# Why do Halton points give a guaranteed error bound for an orientational average?

I want the orientational average of the pair interaction in a process gas, specifically a model of the water dimer in the vapour of an oxide deposition reactor. I map the angles to a unit cube and average over Halton points instead of random ones. The error is supposed to be at most $V(f)\,D_N^*$, with $ND_N^*\le\log_2(N+1)$ for the base-2 van der Corput sequence and $D_N^*=O((\ln N)^d/N)$ for Halton points in $d$ dimensions.

What are $V$ and $D_N^*$, and how are these three statements proved? I would like two proofs that do not lean on each other. I also need to know what each requires of $f$, because $\sin\theta$ has an unbounded derivative as a function of $\cos\theta$.

---

## Answer

The result has an analytic half, which splits the error into a factor belonging to the function and a factor belonging to the points, and an arithmetic half, which bounds the second factor. Route A below proves the two halves by integration and by congruences. Route B proves them by finite differences and by a recursion.

### Definitions and statement

Let $f$ be a real function on $[0,1]^d$, and let the points $\mathbf x_0,\dots,\mathbf x_{N-1}$ lie in $[0,1)^d$. The error is the linear functional

$$\epsilon_N(f)=\frac1N\sum_{n=0}^{N-1}f(\mathbf x_n)-\int_{[0,1]^d}f(\mathbf x)\,d\mathbf x .$$

It vanishes for a constant function.

**Discrepancy.** For $\mathbf t\in[0,1]^d$ let $A_N(\mathbf t)$ be the number of points in the box $B(\mathbf t)=[0,t_1)\times\dots\times[0,t_d)$. The excess count and the star discrepancy are

$$\Delta_N(\mathbf t)=A_N(\mathbf t)-N\,t_1\cdots t_d,\qquad D_N^*=\frac1N\sup_{\mathbf t}|\Delta_N(\mathbf t)| .$$

The error for the indicator function of a box is therefore

$$\epsilon_N(\mathbf 1_{B(\mathbf t)})=\Delta_N(\mathbf t)/N. \tag{1}$$

**Variation.** For a nonempty set $u\subseteq\{1,\dots,d\}$ with $|u|$ elements, the face $u$ consists of the points $(\mathbf t_u,\mathbf 1)$ whose coordinates outside $u$ equal 1. Cut this face into cells $C$ by a rectangular grid. Let $\delta_Cf$ be the mixed difference obtained by taking "upper end minus lower end" of the cell in every direction of $u$. The Hardy–Krause variation, anchored at the corner $\mathbf 1=(1,\dots,1)$, is

$$V(f)=\sum_{u\ne\emptyset}V_u,\qquad V_u=\sup_{\text{grids}}\sum_C|\delta_Cf| .$$

**Sequences.** The radical inverse in base $b$ reflects the digits of an integer about the radix point:

$$n=\sum_{k\ge0}a_kb^k\quad\longmapsto\quad\phi_b(n)=\sum_{k\ge0}a_kb^{-k-1}.$$

The van der Corput sequence is $\phi_2(n)=0,\tfrac12,\tfrac14,\tfrac34,\dots$, counted from $n=0$. The Halton sequence is $\mathbf x_n=(\phi_{b_1}(n),\dots,\phi_{b_d}(n))$ with pairwise coprime bases $b_j\ge2$. Write $K_j=\lceil\log_{b_j}N\rceil$.

The three claims are

$$|\epsilon_N(f)|\le V(f)\,D_N^*\qquad\text{(Koksma–Hlawka)}, \tag{2}$$

$$ND_N^*\le\log_2(N+1)\qquad\text{(van der Corput)}, \tag{3}$$

$$D_N^*=O\big((\ln N)^d/N\big)\qquad\text{(Halton)}, \tag{4}$$

the last for $N\to\infty$ at fixed dimension and bases.

## Route A: integration and congruences

### A1. The inequality

Assume that every mixed derivative $\partial_uf$, of first order in each variable of $u$, exists and is continuous on the closed cube. Then $\delta_Cf$ is the integral of $\partial_uf$ over $C$, so $\sum_C|\delta_Cf|$ cannot exceed the integral of $|\partial_uf|$ over the face. By the mean value theorem the sum is also a Riemann sum of $|\partial_uf|$, and it tends to that integral as the grid is refined. Hence

$$V_u=\int_{[0,1]^{|u|}}|\partial_uf(\mathbf t_u,\mathbf 1)|\,d\mathbf t_u . \tag{5}$$

In one variable, the fundamental theorem of calculus reads

$$f(x)=f(1)-\int_0^1f'(t)\,\mathbf 1[x<t]\,dt,$$

where $\mathbf 1[\cdot]$ is 1 if the condition holds and 0 otherwise. Apply this to $x_1$, then to $x_2$ in each resulting term, and so on. Each variable is either set to 1 or integrated with a minus sign. Collecting the integrated variables in $u$ gives, for $\mathbf x\in[0,1)^d$,

$$f(\mathbf x)=f(\mathbf 1)+\sum_{u\ne\emptyset}(-1)^{|u|}\int\partial_uf(\mathbf t_u,\mathbf 1)\,\mathbf 1_{B(\mathbf t_u,\mathbf 1)}(\mathbf x)\,d\mathbf t_u .$$

Now apply $\epsilon_N$. The constant drops out. The integrands are bounded, so Fubini's theorem lets $\epsilon_N$ pass under the integral, where (1) evaluates it:

$$\epsilon_N(f)=\frac1N\sum_{u\ne\emptyset}(-1)^{|u|}\int\partial_uf(\mathbf t_u,\mathbf 1)\,\Delta_N(\mathbf t_u,\mathbf 1)\,d\mathbf t_u . \tag{6}$$

Bounding $|\Delta_N|$ by $ND_N^*$ and using (5) proves (2).

### A2. The van der Corput bound

Write $N=2^{k_1}+\dots+2^{k_s}$ with $k_1>\dots>k_s\ge0$, so that $s$ is the number of ones in the binary form of $N$. Cut the indices $0,\dots,N-1$ into consecutive blocks of these lengths, longest first.

A block of length $2^k$ starts at a multiple $n_0$ of $2^k$. For $0\le m<2^k$ the digits of $n_0$ and $m$ occupy different places, so

$$\phi_2(n_0+m)=\phi_2(n_0)+\phi_2(m),\qquad 0\le\phi_2(n_0)<2^{-k}.$$

As $m$ runs through its range, $\phi_2(m)$ takes each value $l/2^k$ with $0\le l<2^k$ once. The block is thus a regular grid shifted by less than one spacing.

With $\sigma=2^k\phi_2(n_0)\in[0,1)$, the number of its points below $t$ is $\lceil2^kt-\sigma\rceil$, which differs from $2^kt$ by at most 1. Excess counts add over blocks, so $|\Delta_N(t)|\le s$. The smallest integer with $s$ binary ones is $2^s-1$, and therefore

$$ND_N^*\le s\le\log_2(N+1). \tag{7}$$

This proves (3).

### A3. The Halton bound

Call $[l\,b^{-k},(l+1)\,b^{-k})$, with integer $0\le l<b^k$, an elementary interval in base $b$. Requiring $\phi_b(n)$ to lie in it fixes the lowest $k$ digits of $n$, which is the same as fixing $n$ modulo $b^k$.

A product of elementary intervals with lengths $b_j^{-k_j}$ therefore imposes $d$ congruences on $n$. The moduli are pairwise coprime, so by the Chinese remainder theorem these select one residue class modulo $Q=\prod_jb_j^{k_j}$. Among $N$ consecutive integers that class occurs $\lfloor N/Q\rfloor$ or $\lceil N/Q\rceil$ times. The volume of the product is $1/Q$, so its excess count is at most 1 in magnitude.

Take $N\ge2$ and any $\mathbf t$. Round each $t_j$ down and up to a multiple of $b_j^{-K_j}$, obtaining $\mathbf t^-$ and $\mathbf t^+$. If the $k$-th digit of $t_j^\pm$ after the radix point is $c$, it contributes $c$ elementary intervals of length $b_j^{-k}$ to $[0,t_j^\pm)$. That interval thus splits into at most $(b_j-1)K_j$ elementary ones; an endpoint equal to 1 needs a single one. Multiplying over the coordinates,

$$|\Delta_N(\mathbf t^\pm)|\le\prod_{j=1}^d(b_j-1)K_j .$$

Rounding one side changes the volume by at most $b_j^{-K_j}\le1/N$, so rounding all sides changes $N$ times the volume by at most $d$. Since $A_N(\mathbf t^-)\le A_N(\mathbf t)\le A_N(\mathbf t^+)$,

$$ND_N^*\le d+\prod_{j=1}^d(b_j-1)K_j . \tag{8}$$

Each $K_j$ is at most $1+\ln N/\ln b_j$, which proves (4).

## Route B: finite differences and recursion

### B1. The inequality

Assume that $f$ is Riemann integrable and that $V(f)$ is finite. On each axis choose nodes from 0 to 1 that include the corresponding coordinate of every sample point. Define a step function $g$ that equals, on each half-open cell of this grid, the value of $f$ at the cell's lower corner. Every sample point is such a corner, so $f$ and $g$ have the same sample mean.

Let $\mathbf x$ lie in the cell with lower corner $\mathbf y$. Let $L_j$ be the operation of setting the $j$-th argument to $y_j$, and $T_j$ that of setting it to 1. These operations commute for different $j$, so

$$g(\mathbf x)=\prod_jL_j\,f=\prod_j\big[T_j-(T_j-L_j)\big]f .$$

Expand the product. The term containing $T_j-L_j$ for $j\in u$ carries the sign $(-1)^{|u|}$ and is the mixed difference of $f$ over the part of face $u$ between $\mathbf y_u$ and $\mathbf 1$.

That difference is the sum of $\delta_Cf$ over the cells in this part, because the contributions of shared corners cancel. A cell belongs to the part when its upper corner $\mathbf t_C$, with the coordinates outside $u$ equal to 1, satisfies $\mathbf x\in B(\mathbf t_C)$. Thus $g$ is a finite combination of box indicators:

$$g=f(\mathbf 1)+\sum_{u\ne\emptyset}(-1)^{|u|}\sum_{C\subset\text{face }u}(\delta_Cf)\,\mathbf 1_{B(\mathbf t_C)} .$$

Linearity and (1) give

$$\epsilon_N(g)=\frac1N\sum_{u\ne\emptyset}(-1)^{|u|}\sum_{C\subset\text{face }u}(\delta_Cf)\,\Delta_N(\mathbf t_C). \tag{9}$$

By the triangle inequality and the definition of $V$, we have $|\epsilon_N(g)|\le V(f)D_N^*$ on every such grid. The sample means agree, so

$$\epsilon_N(f)-\epsilon_N(g)=\int g-\int f .$$

The integral of $g$ is a Riemann sum of $f$, and the right side tends to zero with the largest grid spacing. This proves (2).

The factor $D_N^*$ cannot be reduced for this class of functions. Take $f=\mathbf 1_{B(\mathbf t)}$ with all $0<t_j<1$. It vanishes on the lower-dimensional faces, and on any grid of the full cube it has one nonzero mixed difference, of magnitude 1. Hence $V=1$, while its error is $\Delta_N(\mathbf t)/N$. Because $\Delta_N$ is continuous from below in each $t_j$, such boxes bring the magnitude of the error arbitrarily close to $D_N^*$.

### B2. The van der Corput bound

Removing the lowest digit of an integer gives the scaling relation

$$\phi_b(c+b\,m)=\frac{c+\phi_b(m)}b,\qquad c=0,\dots,b-1. \tag{10}$$

Put $N=2M+\eta\ge2$ with $\eta=0$ or 1. By (10), the $M+\eta$ even indices produce a half-size copy of the sequence in $[0,\tfrac12)$, and the $M$ odd indices produce one in $[\tfrac12,1)$. The count is $A_{M+\eta}(2t)$ for $t\le\tfrac12$ and $M+\eta+A_M(2t-1)$ for $t\ge\tfrac12$. Subtracting $Nt$,

$$\Delta_N(t)=\begin{cases}\Delta_{M+\eta}(2t)+\eta\,t,&t\le\tfrac12,\\[2pt]\Delta_M(2t-1)+\eta\,(1-t),&t\ge\tfrac12.\end{cases} \tag{11}$$

For $e_N=ND_N^*$ this implies

$$e_N\le\max(e_M,e_{M+\eta})+\eta/2 .$$

The single point 0 has $\Delta_1(t)=1-t$ for $t>0$, so $e_1=1$ and then $e_2\le1$. Suppose that $e_N\le(k+1)/2$ for all $N\le2^k$, as has just been shown for $k=1$. If $N\le2^{k+1}$, both halves contain at most $2^k$ points, and the bound rises by at most $\tfrac12$. By induction,

$$ND_N^*\le\tfrac12\big(1+\lceil\log_2N\rceil\big),\qquad N\ge2. \tag{12}$$

To reach (3), set $k=\lceil\log_2N\rceil$. For $k\ge3$ we have $(k+1)/2\le k-1<\log_2(N+1)$. For $N=3$ and 4 the bound is $\tfrac32$, below $\log_24=2$. For $N=1$ and 2 we have $e_N\le1\le\log_2(N+1)$. This proves (3).

### B3. The Halton bound

To obtain a recursion that closes, enlarge the problem to all sequences with coordinates

$$\phi_{b_j}(p_j+q_jm),\qquad m=0,1,2,\dots,$$

where the integers satisfy $p_j\ge0$, $q_j\ge1$ and $\gcd(q_j,b_j)=1$. The Halton sequence is the case $p_j=0$, $q_j=1$. Let $E_d(N)$ be the supremum of the magnitude of the excess count over this family, over all boxes and over all lengths up to $N$. Then $E_d$ is nondecreasing in $N$, $E_d(1)\le1$, and $E_0=0$ since with no coordinates every point counts.

Write $b=b_d$ and split the index as $m=r+b\,l$ with $0\le r<b$. Define $c$ and $p'$ by $p_d+q_dr=c+b\,p'$ with $0\le c<b$. Because $q_d$ is coprime to $b$, the label $c$ takes each value once as $r$ varies. By (10), the last coordinate of subsequence $c$ is

$$\frac{c+\phi_b(p'+q_dl)}b .$$

Its other coordinates have steps $q_jb$, which are still coprime to $b_j$. After rescaling the last coordinate, each subsequence is again in the family. Its length $N_c$ differs from $N/b$ by less than 1.

Now write $b\,t_d=k+\tau$ with integer $0\le k\le b-1$ and $0\le\tau\le1$. There are three cases:

- For $c<k$ the condition on the last coordinate is satisfied, leaving a problem in $d-1$ dimensions with excess $\Delta^{(c)}$.
- For $c=k$ there remains a problem in $d$ dimensions, with last side $\tau$ and excess $\Delta^{(k)}$.
- For $c>k$ no point lies in the box.

With $v=t_1\cdots t_{d-1}$, adding the counts and subtracting $Nv(k+\tau)/b$ gives

$$\Delta_N=\sum_{c<k}\Delta^{(c)}+\Delta^{(k)}+v\Big[\sum_{c<k}\Big(N_c-\frac Nb\Big)+\tau\Big(N_k-\frac Nb\Big)\Big]. \tag{13}$$

The last term is at most $k+\tau\le b$ in magnitude. The same splitting applies to any shorter length, so

$$E_d(N)\le E_d(\lceil N/b\rceil)+(b-1)E_{d-1}(N)+b .$$

After $K_d$ iterations the length has dropped to 1, and

$$E_d(N)\le1+K_d\big[(b_d-1)E_{d-1}(N)+b_d\big]. \tag{14}$$

Starting from $E_0=0$, each dimension supplies one factor of order $\ln N$. Thus $E_d(N)=O((\ln N)^d)$, which proves (4).

## What each route assumes

| | Route A | Route B |
|---|---|---|
| Integrand | continuous mixed derivatives on the closed cube | Riemann integrable, finite $V$ |
| Points in (2) | any set in $[0,1)^d$ | any set in $[0,1)^d$ |
| Van der Corput indices | start at 0, to align the blocks | start at 0, so that both halves repeat the sequence |
| Halton indices | any $N$ consecutive integers | arithmetic progressions with steps coprime to the bases |
| Use of coprime bases | Chinese remainder theorem | keeps the subsequences in the family |

Neither route uses a probability distribution for the points, so (2) holds for each individual point set.

**Smoothness.** Your concern about $\sin\theta$ separates the routes. With $x_j=\cos\theta_j$, consider

$$\sqrt{1-x_1^2}\,\sqrt{1-x_2^2}\,\cos(\pi x_3/2).$$

Its derivative is unbounded as $x_1\to1$, so the premise of A1 fails. Each factor, however, falls monotonically from 1 to 0. The function vanishes on the lower-dimensional faces, and its mixed differences factorise, with magnitudes summing to 1 on every grid. It is continuous and has $V=1$, so B1 applies.

**Finite variation.** A sharp cut oblique to the axes defeats both routes. For $\mathbf 1[x_1+x_2<1]$ on a uniform $m\times m$ grid, $m$ cells have mixed difference $+1$ and $m-1$ cells have $-1$. The magnitudes sum to $2m-1$, so $V$ is infinite and (2) gives no bound.

**Coprime bases.** This premise cannot simply be dropped. For $b_1=b_2=2$, the box $[0,\tfrac12)^2$ has area $\tfrac14$ and contains every point of even index. Then $D_N^*\ge\tfrac14$ for every $N$.

**Constants.** Neither (7) nor (12) is the stronger bound for all $N$. For $N=16$ the digit count in (7) gives 1, while (12) gives $\tfrac52$. For $N=11$ the digit count gives 3 and (12) gives $\tfrac52$. Evaluating $\Delta_{11}$ at its jumps gives $ND_N^*=$ 2.125, against $\log_212=$ 3.58.

## The model dimer

Represent each molecule by a point dipole of magnitude $\mu$, with the two at a fixed separation $R$. Measure the polar angles $\theta_1,\theta_2$ from the line joining them, and let $\psi$ be the difference of their azimuths. In SI units,

$$U=U_0\,(\sin\theta_1\sin\theta_2\cos\psi-2\cos\theta_1\cos\theta_2),\qquad U_0=\frac{\mu^2}{4\pi\varepsilon_0R^3}.$$

The orientational average $\langle\cdot\rangle$ is uniform in $\cos\theta_1$, $\cos\theta_2$ and $\psi$. Reversing one dipole reverses $U$, so $\langle U\rangle=0$. The expansion of the potential of mean force $-k_BT\ln\langle e^{-U/k_BT}\rangle$ in powers of $1/T$ therefore begins with

$$w_2=-\frac{\langle U^2\rangle}{2k_BT}.$$

The cross term in $U^2$ is odd under $\psi\to\pi-\psi$ and averages to zero. The rest is even in each $\cos\theta_j$ and depends on $\psi$ through $\cos^2\psi$. We can thus take $x_1=|\cos\theta_1|$, $x_2=|\cos\theta_2|$ and $\psi=\pi x_3/2$ on the unit cube, so that $\langle U^2\rangle=U_0^2\int f$ with

$$f=(1-x_1^2)(1-x_2^2)\cos^2\frac{\pi x_3}2+4x_1^2x_2^2,\qquad\int f=\frac29+\frac49=\frac23 .$$

This function meets the premises of both routes, and (5) gives its variation:

| Face $u$ | $\partial_uf$ on the face | $V_u$ |
|---|---|---|
| $\{1\}$ | $8x_1$ | 4 |
| $\{2\}$ | $8x_2$ | 4 |
| $\{1,2\}$ | $16x_1x_2$ | 4 |
| $\{3\}$, $\{1,3\}$, $\{2,3\}$ | 0 | 0 |
| $\{1,2,3\}$ | $-2\pi x_1x_2\sin\pi x_3$ | 1 |

So $V(f)=13$. For the bases 2, 3 and 5, inequalities (2) and (8) combine to

$$|\epsilon_N(f)|\le\frac{13\,(3+8K_1K_2K_3)}N . \tag{15}$$

Direct summation over the Halton points, starting from $n=0$, gives:

| $N$ | Sample mean | $\epsilon_N(f)$ | Bound (15) |
|---|---|---|---|
| 10 | 0.5508 | −0.116 | 254 |
| 30 | 0.6140 | −0.0527 | 209 |
| 100 | 0.6391 | −0.0276 | 110 |

At these three sizes the bound exceeds the integral itself, and it is more than a hundred times the magnitude of the actual error. It falls to 0.243 at $N=10^6$ and to 7.71 × 10⁻⁴ at $N=10^9$.

The guaranteed bound lies far above the three errors found by direct summation, and it drops below the integral itself only at about 2.8 × 10⁵ points. The plot shows (15) against $N$ on logarithmic axes, for the bases 2, 3 and 5 and $V(f)=$ 13. The bound falls as $1/N$ between small upward steps, which occur whenever $N$ passes a power of one of the bases and together make up the factor $(\ln N)^3$.

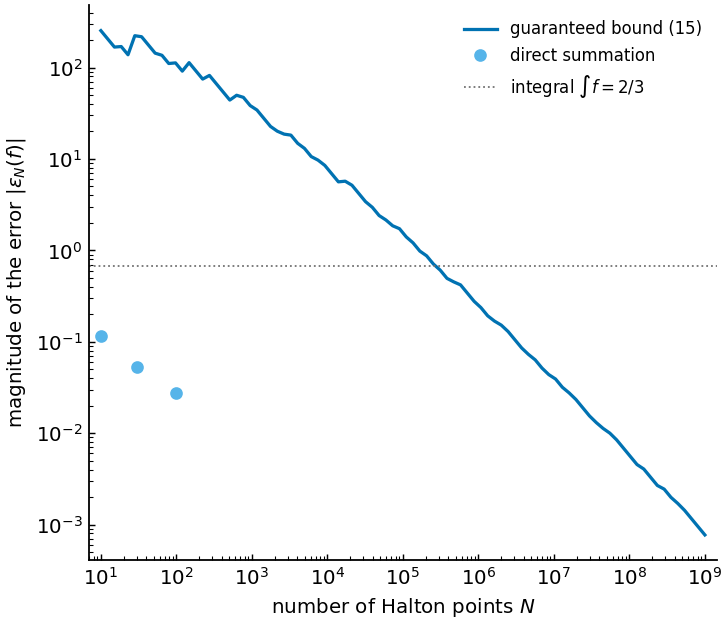

Take an assumed dipole moment of 2 debye and an assumed separation of 0.6 nm, at a temperature of 300 K. The model then has $U_0=$ 11.6 meV and $w_2=-U_0^2/(3k_BT)=$ −1.72 meV. Multiplying (15) by $U_0^2/(2k_BT)$ shows that $10^9$ Halton points determine this model value of $w_2$ to within 0.0020 meV.